# Logarithmic pixel: the assumption that channel charge leaves the surface potential alone

## Setup and conventions

- Photodiode: anode on the grounded p-type body, cathode on the source of an n-channel load. Gate voltage $V_G$ fixed.
- All potentials are referred to the body. $V$ is the node (source) voltage, $U_T=kT/q_e$.
- Static operation, no diode dark current: the load carries $I_{ph}$ from drain to source.
- Long channel, constant mobility $\mu$, drain high enough that the channel charge at the drain is set to zero.
- $Q$ is the magnitude of the electron charge per area, $\psi$ the surface potential, $V_c$ the electron quasi-Fermi potential along the channel, with $V_c=V$ at the source.

Two relations hold at each point of the channel:

$$Q=Q_0\,e^{(\psi-V_c)/U_T},\qquad Q=nC_{ox}(\psi_p-\psi).$$

The first is Boltzmann statistics with $Q_0$ taken constant. The second is the gate charge balance, linearised about $\psi_p$, the surface potential at $Q=0$. Fixed gate and body fix $\psi_p$. Here $n=1+C_d/C_{ox}$, with $C_d$ the depletion capacitance at $\psi_p$.

## Where the assumption enters

**Weak inversion** means: in the Boltzmann factor, replace $\psi$ by $\psi_p$. The electrons then do not act back on the potential that admits them.

- $\psi$ is uniform along the channel, so the current is pure diffusion:

$$I_{ph}=\mu\frac{W}{L}U_TQ_0\,e^{(\psi_p-V)/U_T}.$$

- Solve for $V$, with the reference current chosen as $I_0=I_S$:

$$V=V_0-U_T\ln\frac{I_{ph}}{I_S},\qquad I_S=2n\mu C_{ox}\frac{W}{L}U_T^2,\qquad V_0=\psi_p+U_T\ln\frac{Q_0}{2nC_{ox}U_T}.$$

- Fall per decade of light: $U_T\ln 10$, which is 59.5 mV at 300 K and 45.6 mV at 230 K. The factor $n$ is absent because the signal drives the source, not the gate.

## Dropping it

Keep $\psi=\psi_p-Q/(nC_{ox})$. The Boltzmann relation gives

$$V_c=\psi_p-\frac{Q}{nC_{ox}}-U_T\ln\frac{Q}{Q_0}.$$

Drift and diffusion together give $I_{ph}=\mu WQ\,dV_c/dx$. Integrate from source (charge $Q_s$) to drain (charge zero):

$$I_{ph}=\mu\frac{W}{L}\left(\frac{Q_s^2}{2nC_{ox}}+U_TQ_s\right).$$

Set $s=Q_s/(2nC_{ox}U_T)$ and $i=I_{ph}/I_S$. Then

$$i=s^2+s,\qquad V=V_0-U_T(2s+\ln s).$$

For small $i$, $s=i-i^2+\dots$, and two effects compete at first order:

- Channel charge lowers the surface potential: $-2U_Ts\approx-2U_Ti$.
- Drift carries part of the current, so less source charge is needed: $-U_T\ln s\approx-U_T\ln i+U_Ti$.

The sum is

$$\boxed{V=V_0-U_T\ln\frac{I_{ph}}{I_S}-U_T\frac{I_{ph}}{I_S}+\dots}$$

The next term is $+U_Ti^2/2$. The node falls below the straight logarithmic line.

How far up in light do the straight line and its first correction follow the full result? The plot shows $(V-V_0)/U_T$ against $I_{ph}/I_S$, scaled so that no load parameter has to be fixed. The three curves merge in weak light; towards $I_{ph}=I_S$ they separate, and the full result runs between the straight line and the first-order form, which falls too far.

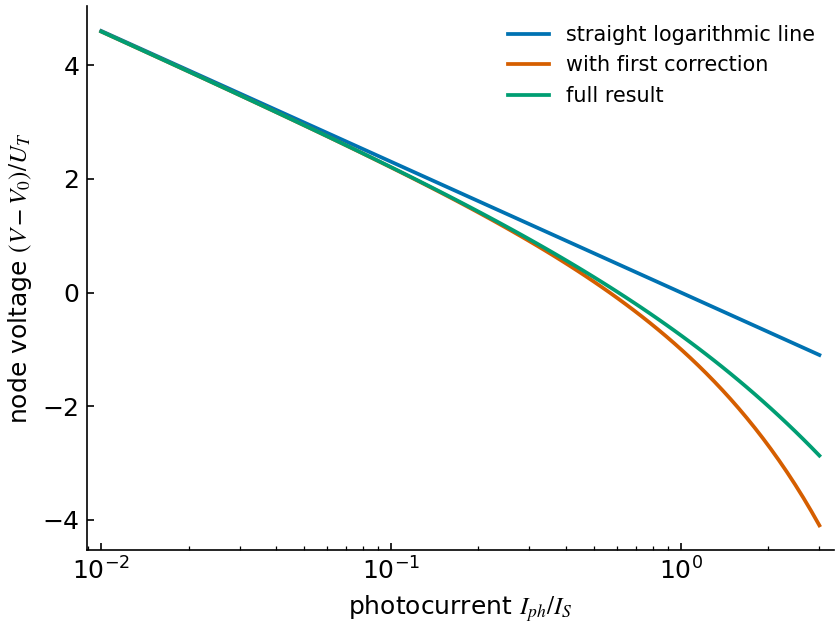

**Slope.** From $dV/ds=-U_T(2+1/s)$ and $di/ds=2s+1$:

$$\frac{dV}{d\log_{10}I_{ph}}=-U_T\ln10\,(1+s).$$

**Light reading.** Inverting the straight line, with $V_0$ taken from its weak-light limit, returns a current $I_{read}$ with

$$\frac{I_{read}}{I_{ph}}=\frac{e^{2s}}{1+s}=1+i+O(i^3).$$

The fractional overestimate of the light is $i$ through second order.

## Size in a pixel at 230 K

Model load, all values assumed: $n=$ 1.3, $\mu=$ 600 cm²/(V s), $C_{ox}=$ 0.005 F/m², $W/L=$ 1. Then $U_T=$ 19.8 mV and $I_S=$ 306 nA. Two assumed photocurrents:

| Quantity | $I_{ph}=$ 1 nA | $I_{ph}=$ 10 nA |
|---|---|---|
| $i=I_{ph}/I_S$ | 0.00326 | 0.0326 |
| First correction, fall $U_Ti$ (mV) | 0.0647 | 0.647 |
| Full departure from the line, fall (mV) | 0.0646 | 0.637 |
| Fall per decade, local (mV) | 45.8 | 47.1 |
| Overestimate of light (%) | 0.326 | 3.26 |

**Effect of cooling.** Since $I_S\propto U_T^2$ at fixed $n\mu C_{ox}W/L$, the correction $U_Ti$ varies as $1/T$ at fixed photocurrent. From 300 K to 230 K it grows by a factor 1.30, while the ideal fall per decade shrinks by the same factor. The fractional light error grows by the square, 1.70.

**Sizing.** A light error of at most $\epsilon$ needs, to first order, $I_S\ge I_{ph}/\epsilon$, hence

$$\frac{W}{L}\ge\frac{I_{ph}}{2\epsilon n\mu C_{ox}U_T^2}.$$

For $\epsilon=$ 1 % at 10 nA, the model load needs $W/L\ge$ 3.26.